\section*{How a SiGe etch in peracetic acid and dilute HF responds to a change of conditions}

A SiGe layer and a silicon surface share a bath in which peracetic acid oxidizes the semiconductor and dilute HF dissolves the oxide. In the reference recipe the SiGe carries an oxide film and the silicon is bare. How do the film, the etch rate and the selectivity change if we (A) double the peracetic acid, (B) double the HF, (C) raise the HF eightfold, (D) raise the germanium fraction, (E) lower it, or (F) warm the bath?

\subsection*{The model}

Let $x\ge 0$ be the mean oxide thickness on a flat surface, treated as a continuous variable. Oxide grows at the rate $G e^{-x/L}$, where $G$ is the growth rate on a bare surface and $L$ is the thickness that slows growth by a factor $e$. HF removes oxide at a constant rate $d$ while a film is present, and it does not attack the semiconductor. Both $G$ and $d$ are oxide thicknesses per unit time, so
\begin{equation}
\dot x = G e^{-x/L}-d \qquad (x>0).
\label{eq:film}
\end{equation}
On a bare surface, dissolution cannot remove more oxide than is formed. Each unit of oxide thickness consumes a thickness $\beta$ of semiconductor, so the semiconductor surface recedes at the etch rate
\begin{equation}
R=\beta G e^{-x/L}.
\label{eq:rate}
\end{equation}

We take the concentrations at the surface to equal those in the bulk of the bath, and we let silicon and germanium oxidize in their alloy proportions. Let $p$ and $f$ be the peracetic acid and HF concentrations relative to the reference recipe, set independently of each other. For germanium fraction $y$ and temperature $T$ we assume
\begin{equation}
G=G_0\,p\,e^{by}e^{E_G w},\qquad d=d_0\,f\,e^{E_d w},\qquad w=\frac{1}{k_B T_0}-\frac{1}{k_B T}.
\label{eq:laws}
\end{equation}
Here $T_0$ is the reference temperature, $k_B$ is Boltzmann's constant, $b>0$, and the activation energies obey $E_G>E_d>0$. The parameters $L$ and $\beta$ are held fixed, and $L$, $\beta$ and $d$ are assumed equal for silicon and SiGe. Silicon has the growth rate $G_{\mathrm{Si}}$, which is $G$ at $y=0$. The predictions below are those of this model.

\subsection*{Steady film and rate ceiling}

The substitution $u=e^{x/L}$ turns Eq.~\eqref{eq:film} into the linear equation $\dot u=(G-du)/L$. With the initial value $u_0$, its solution is
\begin{equation}
u(t)=\frac{G}{d}+\left(u_0-\frac{G}{d}\right)e^{-t/\tau},\qquad \tau=\frac{L}{d}.
\label{eq:solution}
\end{equation}
For $G>d$, $u$ tends to $G/d$ and the film settles at
\begin{equation}
x_s=L\ln\frac{G}{d}.
\label{eq:steady}
\end{equation}
To first order, $x-x_s$ is proportional to $u-G/d$, so it decays with the same relaxation time $\tau$. Inserting $x_s$ into Eq.~\eqref{eq:rate} gives the rate $\beta d$, from which $G$ has cancelled.

For $G<d$, the solution heads for a value below $u=1$. An initial film therefore disappears at the finite time
\begin{equation}
t_0=\tau\ln\frac{u_0-G/d}{1-G/d}.
\label{eq:clear}
\end{equation}
Afterwards the oxide dissolves as it forms, and the rate is $\beta G$. The two regimes join at $G=d$, and the steady etch rate is
\begin{equation}
R_s=\beta\min(G,d).
\label{eq:ceiling}
\end{equation}
Thus $\beta d$ is a ceiling on the steady rate, whatever the oxidant concentration. The selectivity $S$, defined as the steady SiGe rate divided by the steady silicon rate, follows as
\begin{equation}
S=\begin{cases}
1, & d\le G_{\mathrm{Si}},\\
d/G_{\mathrm{Si}}, & G_{\mathrm{Si}}<d<G,\\
e^{by}, & d\ge G.
\end{cases}
\label{eq:select}
\end{equation}
The reference recipe lies in the middle range.

While a film is present, Eqs.~\eqref{eq:film} and \eqref{eq:rate} give $R=\beta(d+\dot x)$. The etched depth is then
\begin{equation}
s(t)=\beta\,[\,d\,t+x(t)-x(0)\,].
\label{eq:depth}
\end{equation}
A surface that stays bare has $s=\beta Gt$.

\subsection*{Prediction by reasoning}

\textbf{A. Twice the peracetic acid.} Growth initially outruns dissolution, and the film thickens until it has cut the growth rate back to $d$. This takes an extra thickness $L\ln 2$ and leaves the steady SiGe rate unchanged. Silicon, provided it stays bare, etches twice as fast, so the selectivity halves.

\textbf{B. Twice the HF.} Provided the film survives, it thins by $L\ln 2$ so that growth can match the doubled dissolution. The SiGe rate doubles and $\tau$ halves. The silicon rate is set by oxidation and stays the same, so the selectivity doubles.

\textbf{C. Eight times the HF.} The proportional gain ends when $d$ reaches $G$ and the film vanishes. If the reference ratio $G/d$ is below eight, rate and selectivity rise by that ratio instead of by eight.

\textbf{D. More germanium.} An increase $\Delta y$ raises $G$ and thickens the film by $Lb\,\Delta y$. Neither $d$ nor $G_{\mathrm{Si}}$ changes, so the steady rate and the selectivity stay the same.

\textbf{E. Less germanium.} The film thins at constant steady rate until $G=d$, which occurs at
\begin{equation}
y^{*}=\frac{1}{b}\ln\frac{d}{G_{\mathrm{Si}}}.
\label{eq:threshold}
\end{equation}
Below $y^{*}$ the surface is bare, and rate and selectivity are multiplied by $e^{-b(y^{*}-y)}$.

\textbf{F. A warmer bath.} The SiGe rate follows dissolution and rises by the factor $e^{E_d w}$. Because $E_G>E_d$, growth gains more, and the film thickens by $L(E_G-E_d)w$. Bare silicon follows oxidation, so the selectivity is multiplied by $e^{-(E_G-E_d)w}$, which is less than one.

\subsection*{Prediction by calculation}

Take a reference recipe with $y=0.30$ and $T_0=298$~K. The assumed model parameters are $G_0=0.04$~nm/s, $d_0=0.2$~nm/s, $L=0.5$~nm, $\beta=0.45$, $b=10$, $E_G=0.5$~eV and $E_d=0.3$~eV. They give $G=0.803$~nm/s, $G/d=4.02$ and $y^{*}=0.161$. Silicon stays bare in all six cases, and SiGe keeps its film except in C and E.

The table lists the steady values for SiGe and the depth $s$ etched in 60~s from an initially bare surface.

\begin{center}
\begin{tabular}{lccccc}
\hline
Case & $x_s$ (nm) & $\tau$ (s) & $R_s$ (nm/s) & $S$ & $s$ (nm)\\
\hline
Reference & 0.70 & 2.50 & 0.090 & 5 & 5.71\\
A: $p=2$ & 1.04 & 2.50 & 0.090 & 2.50 & 5.87\\
B: $f=2$ & 0.35 & 1.25 & 0.180 & 10 & 11.0\\
C: $f=8$ & 0 & -- & 0.362 & 20.1 & 21.7\\
D: $y=0.40$ & 1.20 & 2.50 & 0.090 & 5 & 5.94\\
E: $y=0.10$ & 0 & -- & 0.049 & 2.72 & 2.94\\
F: $T=308$ K & 0.82 & 1.71 & 0.132 & 3.88 & 8.26\\
\hline
\end{tabular}
\end{center}

Doubling the peracetic acid deepens the etch by 2.7\%, and the extra semiconductor is held in the thicker oxide. The eightfold HF increase multiplies the rate by 4.02 and brings the selectivity to its maximum, $e^{by}$. Lowering the germanium fraction in case E reduces the rate by 46\%. Warming the bath raises the rate by 46\% and lowers the selectivity by 22\%.

\subsection*{A change made during the etch}

Now let one concentration jump by a factor $k>1$ after the film has settled, and let $d$ and $\tau$ denote the values before the jump. The film thickness is continuous, so $u_0=G/d$ with the old $G$ and $d$. For a jump in peracetic acid, Eqs.~\eqref{eq:rate} and \eqref{eq:solution} give
\begin{equation}
R(t)=\frac{k\beta d}{k-(k-1)e^{-t/\tau}}.
\label{eq:stepG}
\end{equation}
The rate jumps to $k\beta d$ and then returns to $\beta d$, so the ceiling is exceeded during the transient. By Eq.~\eqref{eq:depth}, the lasting gain in depth is $\beta L\ln k$, or 0.156~nm for $k=2$.

For a jump in HF with $kd<G$,
\begin{equation}
R(t)=\frac{k\beta d}{1+(k-1)e^{-kt/\tau}}.
\label{eq:stepd}
\end{equation}
This rate starts at its old value and climbs to $k\beta d$ as the film thins. The depth ends up $\beta L\ln k$ short of what an immediate change of rate would give. For the eightfold jump, Eq.~\eqref{eq:clear} with the new dissolution rate and relaxation time shows that the film clears after 0.61~s.

At fixed alloy composition and temperature, the steady film and the selectivity depend on the two concentrations through the ratio $p/f$. Raising both by a common factor therefore multiplies both steady etch rates by that factor and leaves the film thickness and the selectivity unchanged.

The steady etch rate $R_s$ is plotted against $f$ for silicon and for SiGe with $y=0.30$, both at 298 K: each follows the common ceiling $\beta d$ while it carries a film and levels off once it is bare. For $p=1$ silicon levels off at $f=0.20$ and SiGe at $f=4.02$, and the selectivity, seen as the gap between the two curves on the logarithmic axis, grows only between these values. Doubling the peracetic acid moves both corners to twice the HF concentration and twice the rate, so at $f=1$ it speeds up silicon but not SiGe.

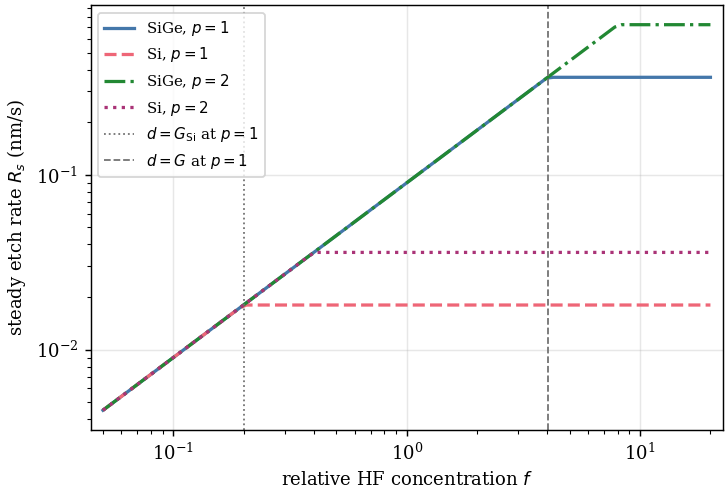

